# Appendix: Response of the kink angle to load and crack length in a mold compound

## Model and conventions

A straight crack of length $2a$ lies in a large plate of epoxy mold compound. The compound is modelled as homogeneous, isotropic and linear elastic, in plane deformation, with a fracture resistance that is the same in every direction. The crack occupies $-a<x<a$ on the line $y=0$. Far from it act a normal tension $\sigma_{yy}=\sigma$ and a shear stress $\sigma_{xy}=\tau$. The crack faces are open and, in the reference state, free of traction.

Polar coordinates $(r,\theta)$ are centred on the right-hand tip. The direction $\theta=0$ points straight ahead, $\theta$ is counted counterclockwise, and the faces lie at $\theta=\pm\pi$. The stress intensity factors are defined on the line ahead of the tip:

$$K_I=\lim_{r\to0}\sqrt{2\pi r}\,\sigma_{yy}(r,0),\qquad K_{II}=\lim_{r\to0}\sqrt{2\pi r}\,\sigma_{xy}(r,0).$$

For this plate the stresses on that line are $\sigma_{yy}=\sigma x/\sqrt{x^2-a^2}$ and $\sigma_{xy}=\tau x/\sqrt{x^2-a^2}$. Setting $x=a+r$ and taking the limit gives

$$K_I=\sigma\sqrt{\pi a},\qquad K_{II}=\tau\sqrt{\pi a},\qquad m\equiv\frac{K_{II}}{K_I}=\frac{\tau}{\sigma}.$$

The reference state has $m=$ 0.2. With an assumed tension $\sigma=$ 20 MPa, the shear stress is $\tau=$ 4 MPa.

The fracture criterion is a premise: the crack kinks in the direction in which $h(\theta)=\lim_{r\to0}\sqrt{2\pi r}\,\sigma_{\theta\theta}$ is largest.

## The kink angle

The leading stresses at the tip follow from the Airy function

$$\Phi=\frac{4\,r^{3/2}}{3\sqrt{2\pi}}\,h(\theta),\qquad h(\theta)=K_I\cos^3\frac\theta2-3K_{II}\sin\frac\theta2\cos^2\frac\theta2 .$$

This function is biharmonic. The relations $\sigma_{\theta\theta}=\partial_r^2\Phi$ and $\sigma_{r\theta}=-\partial_r(r^{-1}\partial_\theta\Phi)$ give

$$\sigma_{\theta\theta}=\frac{h(\theta)}{\sqrt{2\pi r}},\qquad
\sigma_{r\theta}=\frac{\cos(\theta/2)}{2\sqrt{2\pi r}}\left[K_I\sin\theta+K_{II}(3\cos\theta-1)\right].$$

Both stresses vanish at $\theta=\pm\pi$, as traction-free faces require, and at $\theta=0$ they reproduce the definitions of $K_I$ and $K_{II}$. Because $\Phi$ varies as $r^{3/2}$, the two stresses are linked by $\partial_\theta\sigma_{\theta\theta}=-\tfrac32\sigma_{r\theta}$. A stationary hoop stress therefore coincides with a vanishing shear stress $\sigma_{r\theta}$. Between the faces $\cos(\theta/2)$ is positive, so the condition is

$$K_I\sin\theta+K_{II}(3\cos\theta-1)=0 .$$

Let $K_I>0$, $m\neq0$ and $t=\tan(\theta/2)$. The condition becomes $2mt^2-t-m=0$, with the roots

$$t_\mp=\frac{1\mp s}{4m},\qquad s=\sqrt{1+8m^2}.$$

In terms of $t$ the hoop function is $h=K_I\cos^3(\theta/2)\,(1-3mt)$. At the two roots the last bracket equals $(1+3s)/4$ and $(1-3s)/4$. The first is positive and the second negative, while $h=0$ on the faces. The root $t_-$ is therefore the maximum:

$$\theta_k=-2\arctan\frac{2m}{1+\sqrt{1+8m^2}} .$$

This form also gives $\theta_k=0$ at $m=0$, where $h=K_I\cos^3(\theta/2)$ has its maximum straight ahead. A positive $K_{II}$ turns the crack clockwise, to negative $\theta$. In the reference state $\theta_k=-$21.1°.

## The question

Starting from the reference state, how does the kink angle at the right-hand tip respond to each of the following changes?

1. The crack length is doubled at fixed remote stresses.
2. A remote tension parallel to the crack, equal in size to $\sigma$, is added.
3. The shear stress is doubled.
4. Vapour in the crack presses on both faces with a pressure $p=$ 5 MPa.
5. The shear stress is reversed.
6. The normal tension is lowered towards zero while the shear stress is kept.
7. The shear stress is doubled, and a vapour pressure is chosen to restore the original angle. What pressure is needed?

## Prediction by reasoning

**What the angle can depend on.** The condition for $\theta_k$ contains the two stress intensity factors through their ratio $m$. A change that multiplies both by one positive factor leaves the direction alone. A change that adds a bounded stress at the tip also leaves it alone, because $\sqrt{2\pi r}$ times a bounded stress vanishes as $r\to0$.

**How strongly it depends on $m$.** For $m\ge0$ write $\varphi=-\theta_k$ for the magnitude of the angle. The condition then reads $m=\sin\varphi/(3\cos\varphi-1)$. Differentiating and inverting gives

$$\frac{d\varphi}{dm}=\frac{(3\cos\varphi-1)^2}{3-\cos\varphi}.$$

As $m$ runs from zero to infinity, $\tan(\varphi/2)$ rises from 0 towards $1/\sqrt2$, so $\varphi$ rises from 0 towards $\arccos(1/3)$. On this range $3\cos\varphi-1$ is positive and falls as $\varphi$ grows, while $3-\cos\varphi$ rises. The slope is thus positive and decreasing. It starts at 2 radians per unit of $m$ and tends to zero. The curve $\varphi(m)$ rises, passes through the origin and is concave.

Concavity yields two bounds. The curve lies below each of its tangents, and it lies above the chord from the origin to any of its points. 

**Change 1.** Doubling the length multiplies both $K_I$ and $K_{II}$ by $\sqrt2$. The ratio is unchanged, so the angle does not respond. The hoop stress at a fixed small $r$, in the leading term, is multiplied by $\sqrt2$ in every direction, and its maximum stays where it was.

**Change 2.** A uniform tension parallel to the crack exerts no traction on the faces. The uniform field by itself solves the added load problem, and it is bounded at the tip. Neither stress intensity factor changes, and the angle does not respond.

**Change 3.** Doubling $\tau$ doubles $m$. The magnitude of the angle rises, and concavity makes the rise smaller than the tangent estimate $m\,d\varphi/dm$ taken at the reference state. The angle therefore less than doubles.

**Change 4.** The vapour pressure opens the crack. Its effect on the singular stress follows by superposition. A remote tension $p$ with traction-free faces is the sum of a uniform tension $p$ and a plate loaded by pressure $p$ on the faces alone. The uniform part is bounded, so the face pressure contributes $p\sqrt{\pi a}$ to $K_I$. It contributes nothing to $K_{II}$. The new ratio is

$$m'=\frac{\tau}{\sigma+p},$$

which is smaller than $m$, and the crack kinks less. The tangent and the chord enclose the drop:

$$\frac{d\varphi}{dm}\,\frac{mp}{\sigma+p}<\varphi(m)-\varphi(m')<\varphi(m)\,\frac{p}{\sigma+p}.$$

**Change 5.** The function $h$ is unchanged when $\theta$ and $K_{II}$ both change sign. The angle keeps its magnitude and reverses its sign, so the crack turns counterclockwise.

**Change 6.** As $\sigma$ falls towards zero from above, $m$ grows without bound. The magnitude rises towards its mode II limit. With $K_I=0$ the condition reduces to $\cos\theta=1/3$. Of the two solutions, the negative one has a positive hoop stress when $K_{II}>0$. The limit is finite because $\tan(\varphi/2)$ stays below $1/\sqrt2$.

**Change 7.** The original angle returns when the original ratio returns, since $\varphi(m)$ is strictly increasing. The requirement $2\tau/(\sigma+p)=\tau/\sigma$ gives $p=\sigma$. The pressure must equal the original normal tension.

## Calculation

At the reference state the slope is $d\varphi/dm=$ 1.57 radians per unit of $m$. The relative sensitivity is

$$\frac{m}{\varphi}\frac{d\varphi}{dm}=\frac{d\ln\varphi}{d\ln m}.$$

Its value is 0.851. To first order, a one percent increase of the shear stress thus increases the magnitude of the angle by 0.851 percent. A one percent increase of the normal tension lowers it by the same percentage.

**Doubled shear.** The ratio becomes 0.400, and the kink angle becomes $-$35.4°. The magnitude rises by 14.3°, below the tangent estimate of 17.9°. The angle grows by a factor of 1.68, which is below 2, as concavity requires. Halving the normal tension at the original shear stress produces the same ratio and hence the same angle.

**Vapour pressure.** The ratio falls to 0.160, and the kink angle becomes $-$17.3°. The magnitude drops by 3.74°. The predicted bounds are 3.59° from the tangent and 4.22° from the chord, and the computed drop lies between them.

**Vanishing normal tension.** The limiting magnitude is $\arccos(1/3)$, which is 70.5°. The kink angle tends to $-$70.5°, and its magnitude increases by 49.4° from the reference state.

The magnitude $\varphi$ of the kink angle rises steeply at small $m$ and then flattens below the mode II limit, as its plot against the ratio $m=K_{II}/K_I$ shows. The three points mark, from left to right, the state with vapour pressure, the reference state and the state with doubled shear stress, for $\sigma=$ 20 MPa and $p=$ 5 MPa.

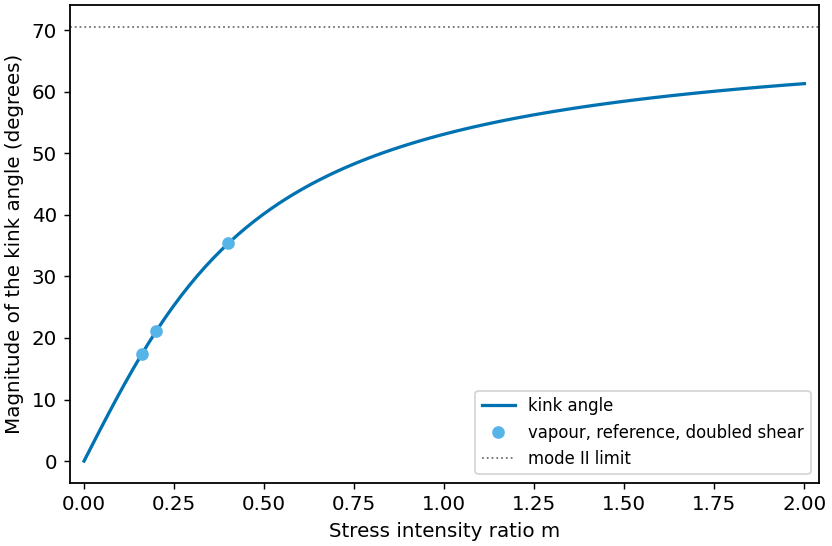

**Restored angle.** With doubled shear stress, a pressure of 20 MPa brings the ratio back to 0.2 and the angle back to $-$21.1°.

| Change | $K_{II}/K_I$ | Kink angle | Effect on magnitude |
|---|---:|---:|---|
| Reference state | 0.2 | −21.1° | – |
| 1. Crack length doubled | 0.2 | −21.1° | none |
| 2. Parallel tension added | 0.2 | −21.1° | none |
| 3. Shear stress doubled | 0.400 | −35.4° | rises by 14.3° |
| 4. Vapour pressure added | 0.160 | −17.3° | falls by 3.74° |
| 5. Shear stress reversed | −0.2 | +21.1° | none; direction reversed |
| 6. Normal tension towards zero | $\to\infty$ | → −70.5° | rises by 49.4° |
| 7. Shear doubled, pressure equal to $\sigma$ | 0.2 | −21.1° | none |

The angles belong to the model with its stated load ratio. The assumed tension sets the scale against which the vapour pressure acts: for a fixed pressure, a larger $\sigma$ at the same $m$ makes $p/(\sigma+p)$ smaller and brings $m'$ closer to $m$. The response to vapour then weakens, while the responses to changes 3 and 6 stay the same because they depend on stress ratios alone.